# Kohn–Luttinger interference in the contact hyperfine coupling of donor ligands

**Conventions.** The donor sits on an atom of a diamond lattice with cubic lattice constant $a_{\rm L}$, at the origin. The two sublattices are A (lattice vectors $\mathbf T$) and B ($\mathbf T+\boldsymbol\tau$, with $\boldsymbol\tau=(a_{\rm L}/4)(1,1,1)$). Six equivalent conduction valleys lie at $\pm k_0$ on the cubic axes. Their Bloch functions $\phi_j$ are normalised so that $|\phi_j|^2$ averages to 1 over a cell, and $\eta=|\phi_j(0)|^2$. The spin operators $\mathbf S$ and $\mathbf I$ are dimensionless.

## Problem 1. Bloch functions at the atoms

Let the valley function at $\mathbf k_x=(k_0,0,0)$ have $\Delta_1$ symmetry. It is then unchanged by the donor-site operations that keep $\mathbf k_x$ fixed, and it obeys

$$\phi_x(C\mathbf r+\boldsymbol\tau)=e^{i\mathbf k_x\cdot\boldsymbol\tau}\phi_x(\mathbf r),\qquad C(x,y,z)=(x,-z,y).$$

The other five functions are generated from $\phi_x$ by the operations $g$ of the site group $T_d$, through $\phi_{gx}(\mathbf r)=\phi_x(g^{-1}\mathbf r)$. Show that $\phi_j(\mathbf R)=\sqrt\eta\,e^{i\mathbf k_j\cdot\mathbf R}$ at every atom $\mathbf R$ of both sublattices.

**Solution.** The operation $\mathbf r\to C\mathbf r+\boldsymbol\tau$ maps A onto B, because $C$ maps lattice vectors onto lattice vectors. It maps B onto A, because $C\boldsymbol\tau+\boldsymbol\tau=(a_{\rm L}/2)(1,0,1)$ is a lattice vector. It is therefore a symmetry of the crystal.

Choose the common phase so that $\phi_x(0)=\sqrt\eta$. Setting $\mathbf r=0$ in the symmetry condition gives $\phi_x(\boldsymbol\tau)=\sqrt\eta\,e^{i\mathbf k_x\cdot\boldsymbol\tau}$. Bloch's theorem multiplies the values at $0$ and $\boldsymbol\tau$ by $e^{i\mathbf k_x\cdot\mathbf T}$ on translation by $\mathbf T$. This proves the statement for $\phi_x$ on both sublattices.

An operation $g$ of $T_d$ about the donor maps each sublattice onto itself. Hence, for any atom,

$$\phi_{gx}(\mathbf R)=\phi_x(g^{-1}\mathbf R)=\sqrt\eta\,e^{i\mathbf k_x\cdot g^{-1}\mathbf R}=\sqrt\eta\,e^{i(g\mathbf k_x)\cdot\mathbf R}.$$

Since $T_d$ carries $\mathbf k_x$ into all six valleys, the result holds for each $j$.

## Problem 2. Density of the $A_1$ state

The fully symmetric state is

$$\psi(\mathbf r)=\frac1{\sqrt6}\sum_{j=1}^{6}F_j(\mathbf r)\phi_j(\mathbf r),$$

with real envelopes, $\int F_j^2\,d^3r=1$, and the same envelope for opposite valleys. The envelopes vary slowly over a cell, and overlap integrals between different valleys are set to zero.

(a) Find $|\psi(\mathbf R)|^2$ at an atom $\mathbf R=(x,y,z)$.
(b) Find its value at the donor, and its mean when the three phases $k_0x$, $k_0y$, $k_0z$ are replaced by independent, uniformly distributed angles at fixed envelopes.

**Solution.** (a) With these premises each valley contributes $1/6$ to the norm, so $\int|\psi|^2d^3r=1$. By Problem 1, opposite valleys combine to $F_x(e^{ik_0x}+e^{-ik_0x})=2F_x\cos k_0x$, and likewise for $y$ and $z$. Therefore

$$\psi(\mathbf R)=\frac{2\sqrt\eta}{\sqrt6}\left[F_x\cos k_0x+F_y\cos k_0y+F_z\cos k_0z\right],$$

$$\boxed{|\psi(\mathbf R)|^2=\tfrac23\,\eta\left[F_x\cos k_0x+F_y\cos k_0y+F_z\cos k_0z\right]^2}$$

(b) At the donor the cosines are 1 and the envelopes share the value $F(0)$, so $|\psi(0)|^2=6\eta F(0)^2$. In the phase mean the cross terms vanish and each $\cos^2$ gives $1/2$. The mean is $\tfrac13\eta(F_x^2+F_y^2+F_z^2)$, which equals $\eta F^2$ for equal envelopes. Full constructive interference thus multiplies the phase mean by 6.

## Problem 3. From density to contact coupling

The contact coupling is the interaction produced by the spherical average of the spin density about the nucleus. The electron moment is $-g\mu_B\mathbf S$ and the nuclear moment is $g_N\mu_N\mathbf I$. Derive the coupling $a$ in $H=a\,\mathbf S\cdot\mathbf I$.

**Solution.** A uniformly magnetised sphere of radius $b$ carries the surface current density $M\sin\theta$. The ring between $\theta$ and $\theta+d\theta$ has current $Mb\sin\theta\,d\theta$ and radius $b\sin\theta$. Its field at the centre is

$$dB=\frac{\mu_0(Mb\sin\theta\,d\theta)(b\sin\theta)^2}{2b^3}=\frac{\mu_0M}{2}\sin^3\theta\,d\theta .$$

Integration from 0 to $\pi$ gives $B=\tfrac23\mu_0M$, independent of $b$.

A spherically symmetric magnetisation $\mathbf M(r)$ of fixed direction that vanishes at infinity is a superposition of uniform spheres, with magnetisation $-\mathbf M'(b)\,db$ for radius $b$. Their central fields add to $\tfrac23\mu_0\mathbf M(0)$. Here $\mathbf M(0)=-g\mu_B\mathbf S\,|\psi(\mathbf R)|^2$. The energy $-g_N\mu_N\mathbf I\cdot\mathbf B$ then gives

$$\boxed{a=\frac{2\mu_0}{3}\,g\mu_B\,g_N\mu_N\,|\psi(\mathbf R)|^2}$$

The sign of $a$ is the sign of $g\,g_N$, and its dependence on the site is that of the density.

## Problem 4. Central-cell contraction of the envelopes

The $x$ valley has longitudinal mass $m_l$ and transverse mass $m_t$. The donor binding energy is $E$, and the donor potential vanishes at large distance.

(a) Show that $F_x=Ne^{-\rho_x}$, with

$$\rho_x=\sqrt{\frac{x^2}{l_l^2}+\frac{y^2+z^2}{l_t^2}},\qquad l_{l,t}=\frac{\hbar}{\sqrt{2m_{l,t}E}},$$

solves the envelope equation to leading order at large $\rho_x$, and find $N$.
(b) The central cell raises the binding energy from $E_0$ to $E=s^2E_0$ with $s>1$. Where does this raise $F_x^2$?

**Solution.** (a) Since $\hbar^2/2m_{l,t}=E\,l_{l,t}^2$, the kinetic operator is $-E\,[l_l^2\partial_x^2+l_t^2(\partial_y^2+\partial_z^2)]$. In the scaled coordinates $x/l_l$, $y/l_t$, $z/l_t$ it is $-E$ times an isotropic Laplacian, so

$$\hat T e^{-\rho_x}=-E\left(1-\frac{2}{\rho_x}\right)e^{-\rho_x}.$$

For $\rho_x\to\infty$ this becomes $-E\,e^{-\rho_x}$, as required. The norm is

$$N^2l_ll_t^2\int_0^\infty4\pi\rho^2e^{-2\rho}d\rho=\pi N^2l_ll_t^2=1,\qquad N^2=\frac1{\pi l_ll_t^2}.$$

The model used below keeps this form at all distances, and the central cell enters through $E$.

(b) Both lengths shrink by the factor $s$. Let $\rho_0$ be the scaled distance calculated with $E_0$. Then

$$\frac{F_x^2(E)}{F_x^2(E_0)}=s^3e^{-2(s-1)\rho_0}.$$

The ratio exceeds 1 for $\rho_0<\rho_c$ and is below 1 for $\rho_0>\rho_c$, where

$$\rho_c=\frac{3\ln s}{2(s-1)}.$$

## Problem 5. Interference factors of the shells

Write $\mathbf R=(a_{\rm L}/4)(n_1,n_2,n_3)$ and $k_0=\kappa\,(2\pi/a_{\rm L})$, with an assumed $\kappa=$ 0.85. For equal envelopes the density is $\tfrac23C^2\,\eta F^2$, where $C=\sum_i\cos(\pi\kappa n_i/2)$. Evaluate $C$ for the six atoms in the table, and factorise it for $(1,1,-3)$.

**Solution.** The phase is $k_0x=\pi\kappa n_1/2$, and similarly for the other axes. The density formula is unchanged when coordinates are permuted or reversed, so one atom represents its shell.

| $(n_1,n_2,n_3)$ | distance / $a_{\rm L}$ | $C$ | $\tfrac23C^2$ |
|---|---|---|---|
| (1,1,1) | 0.433 | 0.700 | 0.327 |
| (2,2,0) | 0.707 | −0.782 | 0.408 |
| (1,1,−3) | 0.829 | −0.183 | 0.0222 |
| (0,0,4) | 1 | 2.59 | 4.46 |
| (3,3,1) | 1.09 | −1.07 | 0.757 |
| (2,2,4) | 1.22 | −1.19 | 0.951 |

By Problem 2 the last column has phase mean 1 and upper bound 6. For $(1,1,-3)$, with $c=\cos(\pi\kappa/2)$, the identity $\cos3\theta=4\cos^3\theta-3\cos\theta$ gives

$$C=2c+4c^3-3c=c\,(4c^2-1).$$

This vanishes at $c=0$ and $c=\tfrac12$, that is, at $\kappa=1$ and $\kappa=\tfrac23$. The assumed $\kappa$ lies between these two zeros, where $C$ is negative.

## Problem 6. Application to a model of Si:Bi

Model the Bi donor in Si with the following assumed parameters: $a_{\rm L}=$ 0.54 nm, $\eta=$ 186, $m_t=$ 0.2 $m_e$, $m_l=$ 0.9 $m_e$, binding energy $E=$ 70 meV, electron $g=$ 2, and ligand nuclear $g_N=$ −1.1. The uncontracted reference donor has an assumed $E_0=$ 30 meV and otherwise the same parameters.

(a) Calculate the envelope lengths and the contraction factor.
(b) Calculate density and coupling for the six shells, and the ratio of each density to that of the reference donor.
(c) Explain the ratio at $(1,1,-3)$.
(d) Compare the atoms $(8,8,8)$ and $(12,12,12)$.

**Solution.** (a) Problem 4 gives $l_t=$ 1.65 nm and $l_l=$ 0.778 nm. The contraction factor is $s=\sqrt{E/E_0}=$ 1.53, so the central density of each envelope rises by $s^3=$ 3.56. The crossover lies at $\rho_c=$ 1.20.

(b) Inserting the envelopes into the boxed density gives

$$|\psi(\mathbf R)|^2=\frac{2\eta}{3\pi l_ll_t^2}\left[\sum_{i=x,y,z}e^{-\rho_i}\cos\frac{\pi\kappa n_i}{2}\right]^2,$$

where $n_x,n_y,n_z$ stand for $n_1,n_2,n_3$. The coupling follows from Problem 3. The reference density has $\rho_i/s$ in place of $\rho_i$ and a prefactor smaller by $s^3$.

| atom | $\lvert\psi\rvert^2$ (nm⁻³) | $a/h$ (MHz) | ratio to reference |
|---|---|---|---|
| (1,1,1) | 6.03 | −0.785 | 3.09 |
| (2,2,0) | 3.30 | −0.430 | 2.27 |
| (1,1,−3) | 0.0284 | −0.00371 | 0.910 |
| (0,0,4) | 56.2 | −7.32 | 2.72 |
| (3,3,1) | 6.01 | −0.783 | 2.30 |
| (2,2,4) | 11.7 | −1.53 | 2.67 |

The couplings are negative because $g_N$ is negative. Down the table, in order of increasing distance, the magnitude falls twice, rises to its largest value at $(0,0,4)$, falls, and rises again. The envelopes decay along every ray from the donor, and the cosines produce the large coupling at $(0,0,4)$: there two of them equal 1 and the third is positive.

(c) At $(1,1,-3)$ all three envelopes have $\rho_0<\rho_c$, so contraction raises each envelope. Nevertheless, the density ratio is below 1. The bracket contains a positive contribution from the $x$ and $y$ valleys and a larger negative one from the $z$ valley. The atom lies mainly along the $z$ axis, where $F_z$ has the short decay length $l_l$. Contraction therefore reduces $e^{-\rho_z}$ by a larger factor than $e^{-\rho_x}$, and the two contributions cancel more closely. The bracket changes from −0.0773 to −0.0390, and the resulting loss in its square outweighs the gain $s^3$.

The density ratio at $(1,1,-3)$ first rises slightly above 1 and then falls below it as the binding energy $E$ increases, whereas the ratios at $(1,1,1)$ and $(0,0,4)$ rise throughout. The figure shows these three ratios to the reference donor, with $E_0=$ 30 meV, $\kappa=$ 0.85 and the other model parameters held fixed.

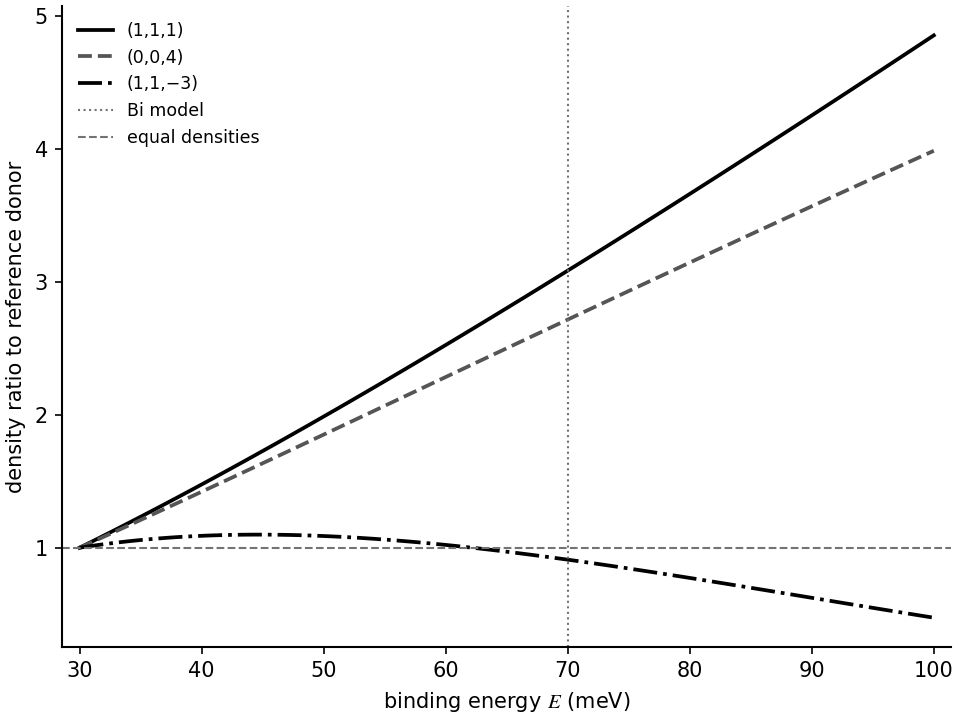

(d) On the cube diagonal the three envelopes are equal, so the interference factor cancels in the ratio to the reference. What remains is $s^3e^{-2(s-1)\rho_0}$:

| atom | $\rho_0$ | ratio to reference | $\lvert\psi\rvert^2$ (nm⁻³) |
|---|---|---|---|
| (8,8,8) | 1.09 | 1.13 | 0.569 |
| (12,12,12) | 1.64 | 0.632 | 1.02 |

The two atoms lie on opposite sides of $\rho_c$: contraction strengthens the coupling at the nearer one and weakens it at the farther one. Yet in the contracted state the farther atom has the larger density, because its factor $\cos^2(6\pi\kappa)$ exceeds $\cos^2(4\pi\kappa)$ by more than the envelope density decays between them. In this model, contraction sets the envelope weights, and valley interference makes the ligand coupling a non-monotonic function of distance.